FERMIONIC ANTICOMMUTATION RELATIONS AND THE ORDERING SIGN

Statement

Take M orthonormal one-particle modes in a fixed order 1, …, M, with occupation numbers n_j equal to 0 or 1. Let |0⟩ be the vacuum and define the basis states

|n⟩ = (c†_1)^(n_1) (c†_2)^(n_2) … (c†_M)^(n_M) |0⟩.

Let S_j = n_1 + … + n_(j−1) be the number of occupied modes in front of mode j, with S_1 = 0. Then

(A) c_j |n⟩ = (−1)^(S_j) n_j |… 0_j …⟩
(B) c†_j |n⟩ = (−1)^(S_j) (1 − n_j) |… 1_j …⟩
(C) {c_i, c†_j} = δ_ij, {c_i, c_j} = 0, {c†_i, c†_j} = 0
(D) for i ≠ j, n_j = 1 and n_i = 0, the hop c†_i c_j moves the particle from j to i with the factor (−1)^B, where B is the number of occupied modes strictly between i and j.

Here {X, Y} = XY + YX, and the dots in a state stand for unchanged occupations. Problems 1 to 3 prove (A) to (D). Problems 4 and 5 apply them to a four-site Hubbard ring that models P donors in silicon.

Problem 1. The sign from antisymmetry

Let |a_1, …, a_N) be the normalised Slater determinant of the modes a_1, …, a_N. It changes sign when two labels are exchanged and vanishes when a label is repeated. Define c†_j as the linear operator that puts a label in front,

c†_j |a_1, …, a_N) = |j, a_1, …, a_N), c†_j |0⟩ = |j),

and c_j as its adjoint. Prove (B) and (A).

Solution

Answer: the sign counts the exchanges that bring the new label from the front to its place in the mode order.

The definition is consistent: permuting a_1, …, a_N multiplies both sides by the same sign. Applied to the vacuum from right to left, the creation operators in |n⟩ build the determinant whose labels are the occupied modes in ascending order. These determinants form an orthonormal basis of Fock space.

Creation. If n_j = 1, the label j occurs twice in c†_j |n⟩ and the result is zero. If n_j = 0, the label j stands in front of S_j smaller labels. Moving it past them takes S_j exchanges of neighbours, each with a factor −1. The labels are then in ascending order, which proves (B).

Annihilation. For basis states |m⟩ and |n⟩,

⟨m| c_j |n⟩ = ⟨n| c†_j |m⟩*.

By (B) this is nonzero only if m_j = 0 and n arises from m by filling mode j. Its value is then (−1) to the number of modes before j that are occupied in m. The states m and n agree on those modes, so this number is also S_j for n. Hence (A).

Example with M = 4. In |1,0,1,1⟩ one occupied mode precedes mode 2 and two precede mode 4. Therefore

c†_2 |1,0,1,1⟩ = −|1,1,1,1⟩, c_4 |1,0,1,1⟩ = +|1,0,1,0⟩.

Problem 2. The anticommutation relations

Prove (C) from the results of Problem 1. Show also that the operators b_j |n⟩ = n_j |… 0_j …⟩, which lack the sign, violate (C) for M ≥ 2.

Solution

Answer: for two different modes, the two orders of action differ by one occupied mode in one of the counts S, and thus by a factor −1.

Two creators. The definition gives

c†_i c†_j |a_1, …, a_N) = |i, j, a_1, …, a_N) = −|j, i, a_1, …, a_N) = −c†_j c†_i |a_1, …, a_N).

For i = j both sides vanish. So {c†_i, c†_j} = 0, and the adjoint of this relation is {c_i, c_j} = 0.

One of each, same mode. In both products the sign (−1)^(S_j) occurs twice and cancels:

c†_j c_j |n⟩ = n_j |n⟩, c_j c†_j |n⟩ = (1 − n_j) |n⟩.

The sum is |n⟩, hence {c_j, c†_j} = 1.

One of each, different modes. Take i < j. Both c_i c†_j and c†_j c_i vanish on |n⟩ unless n_i = 1 and n_j = 0, and both then lead to the same basis state. With S_i and S_j counted in the initial state, the signs are as follows.

• c_i c†_j: filling j leaves S_i unchanged, because j lies behind i. The factor is (−1)^(S_j + S_i).
• c†_j c_i: emptying i lowers the count before j by one. The factor is (−1)^(S_i + S_j − 1).

The factors are opposite and the sum is zero. The case i > j follows from the adjoint, since {c_i, c†_j}† = {c_j, c†_i}. This completes (C).

Without the sign. For i ≠ j the operators b_i and b_j empty their modes in either order with the same factor +1, so b_i b_j = b_j b_i. Then {b_i, b_j} = 2 b_i b_j, which is nonzero on any state with both modes occupied.

Problem 3. The sign of a hop

(a) Prove (D).
(b) Sites 1, …, L with L ≥ 3 form a ring, and each site has one mode per spin. Order all spin-up modes by site, then all spin-down modes by site. Find the signs of the spin-conserving hops between neighbours when N_σ electrons have spin σ.
(c) Show that another mode order changes the signs of matrix elements but leaves the energies unchanged.

Solution

Answer to (b): hops between sites l and l + 1 carry +1. The hop between sites L and 1 that closes the ring carries (−1)^(N_σ − 1).

(a) Let n_j = 1, n_i = 0, and count S_i and S_j in the initial state.

For i < j, emptying j leaves S_i unchanged. The exponent is S_j + S_i, which has the parity of S_j − S_i = n_i + … + n_(j−1). Since n_i = 0, this is B.

For i > j, emptying j lowers the count before i by one. The exponent is S_j + S_i − 1, which has the parity of S_i − S_j − 1 = n_j + … + n_(i−1) − 1. Since n_j = 1, this is again B.

For four modes and the hop c†_1 c_4:

initial state → final state: factor
|0,0,0,1⟩ → |1,0,0,0⟩: +1
|0,1,0,1⟩ → |1,1,0,0⟩: −1
|0,1,1,1⟩ → |1,1,1,0⟩: +1

(b) Modes of equal spin form one block, so the modes between two of them have the same spin. Between sites l and l + 1 there is none, and B = 0. Between sites 1 and L lie all other sites. The moving electron sits on one end and the other end is empty, so the remaining N_σ − 1 electrons of that spin all lie between, and B = N_σ − 1.

(c) In the order 1↑, 1↓, 2↑, 2↓, … the mode 1↓ lies between 1↑ and 2↑. The hop from 1↑ to 2↑ then carries (−1)^(n_1↓), in contrast to the +1 of part (b). By (C), reordering the creators in a basis state multiplies that state by +1 or −1. The two Hamiltonian matrices are therefore related by a diagonal matrix with entries ±1, which is its own inverse, and they have the same eigenvalues.

Problem 4. Two electrons of equal spin on the donor ring

A model of four P donors in silicon has one orbital per donor and the Hamiltonian

H = −t Σ_l Σ_σ (c†_(l+1,σ) c_(l,σ) + c†_(l,σ) c_(l+1,σ)) + U Σ_l n_(l,↑) n_(l,↓),

with l = 1, …, 4 and site 5 identified with site 1. The on-site orbital energy is set to zero. The hopping energy t = 1 meV and the on-site repulsion U = 20 meV are assumed parameters. The ring holds two electrons, both with spin up. Find the energies, and find what they would become if the ordering sign were dropped.

Solution

Answer: the energies are −2t, 0 and 2t, each twice. The lowest is −2 meV. Without the sign the lowest would be −2√2 t = −2.83 meV.

No site can hold two electrons of equal spin, so U does not enter. Write |lm) with l < m for electrons on sites l and m. Let s be the sign of the hop between sites 4 and 1. By Problem 3(b) with N_↑ = 2, s = −1. Keeping s as a letter with s² = 1 covers both cases. The two diagonal pairs hop to the four neighbour pairs:

H |13) = −t ( |12) + |14) + |23) + s |34) )
H |24) = −t ( s |12) + |14) + |23) + |34) )

H is symmetric, and neighbour pairs hop to diagonal pairs alone. Hence H² maps the space of |13) and |24) into itself. Its matrix there consists of the scalar products of the two right-hand sides:

diagonal elements 4t², off-diagonal elements (2 + 2s) t².

Because H connects the two groups and has no elements within either, its nonzero eigenvalues are plus and minus the square roots of the nonzero eigenvalues of this matrix. The other eigenvalues of H are zero.

• s = −1: the matrix is 4t² times the unit matrix. The energies are ±2t, each twice, and two zeros.
• s = +1: the eigenvalues of the matrix are 8t² and 0. The energies are ±2√2 t and four zeros.

Since the two spectra differ, no choice of signs for the basis states can remove the ordering sign from this ring.

Problem 5. The singlet–triplet gap of the donor ring

The same ring now holds one electron of each spin. Find the lowest singlet energy E_S and the lowest triplet energy E_T. Use them to show that dropping the ordering sign in Problem 4 would break the equality of energies within a spin triplet.

Solution

Answer: E_T = −2t, and E_S is the lowest root of

(U − E)(E² − 8t²) + 8t² E = 0.

With the assumed parameters E_S = −3.01 meV, and the gap E_T − E_S is 1.01 meV.

Signs. Let |l;m⟩ = c†_(l,↑) c†_(m,↓) |0⟩. Here N_↑ = N_↓ = 1, so by Problem 3(b) every hop carries +1, including those between sites 4 and 1. By (C),

|l;m⟩ ± |m;l⟩ = (c†_(l,↑) c†_(m,↓) ∓ c†_(l,↓) c†_(m,↑)) |0⟩.

The upper sign gives a spin singlet and the lower sign, for l ≠ m, a spin triplet with S_z = 0. The states |l;l⟩ are singlets. H is unchanged when l and m are exchanged in all basis states, so it does not mix the two classes.

Triplet. Use the six states (|l;m⟩ − |m;l⟩)/√2 with l < m. Double occupation cancels in them, so U drops out. A hop that does not close the ring keeps the site labels in order and has the factor +1. A hop from site 4 to site 1 turns the pair 2, 4 into 2, 1, which is minus the state for the pair 1, 2. The pair 3, 4 likewise turns into minus the state for 1, 3. This is the matrix of Problem 4 with s = −1, so E_T = −2t.

Singlet. In the basis |l;m⟩ all off-diagonal elements of H are −t or 0 with t > 0, and hops connect all the basis states. By the Perron–Frobenius theorem the lowest eigenvector is unique up to a factor and can be chosen with positive components. Rotations of the ring and the exchange of l and m permute the basis states and commute with H, so they leave this vector unchanged. It is therefore a singlet and a combination of three normalised sums:

• X_0, the sum of the 4 states with both electrons on one site, divided by 2;
• X_1, the sum of the 8 states with the electrons on neighbouring sites, divided by √8;
• X_2, the sum of the 4 states with the electrons on opposite sites, divided by 2.

Each state in X_0 and each state in X_2 has 4 hops, all leading to states in X_1. Both couplings to X_1 are therefore −t · 4 · 4/(2√8) = −2√2 t. In the order X_0, X_1, X_2 the matrix of H is

( U, −2√2 t, 0 )
( −2√2 t, 0, −2√2 t )
( 0, −2√2 t, 0 )

and its characteristic equation is the stated cubic.

Order of the levels. The block of X_1 and X_2 has the lowest eigenvalue −2√2 t, so the variational principle gives E_S ≤ −2√2 t. At E = −2√2 t the left side of the cubic equals −16√2 t³, which is not zero. Hence for t > 0 and U ≥ 0

E_S < −2√2 t < −2t = E_T, and E_T − E_S > 2(√2 − 1) t.

Role of the sign. H commutes with the total spin, so the triplet states with S_z = 1 and S_z = 0 must have equal energies. Problem 4 with s = −1 gives −2t for S_z = 1, equal to E_T found here for S_z = 0. With s = +1 the lowest state with S_z = 1 would lie at −2√2 t, below every triplet state with S_z = 0. The gap read from it would be 0.179 meV in place of 1.01 meV. The factor −1 on the hop that closes the ring thus restores the spin symmetry of the donor model.

Dropping the sign lowers the S_z = 1 level from −2t to −2√2 t, and the figure compares both values with the singlet energy E_S as U varies at fixed t = 1 meV. E_S rises with U towards −2√2 t but stays below it. The gap read without the sign therefore shrinks towards zero, while the true gap E_T − E_S stays above 2(√2 − 1) t.

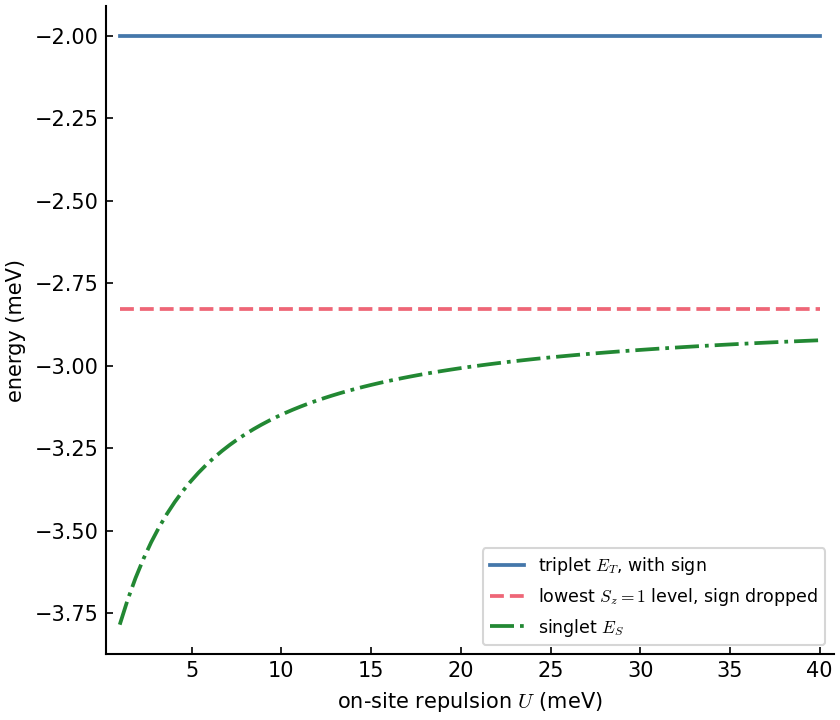

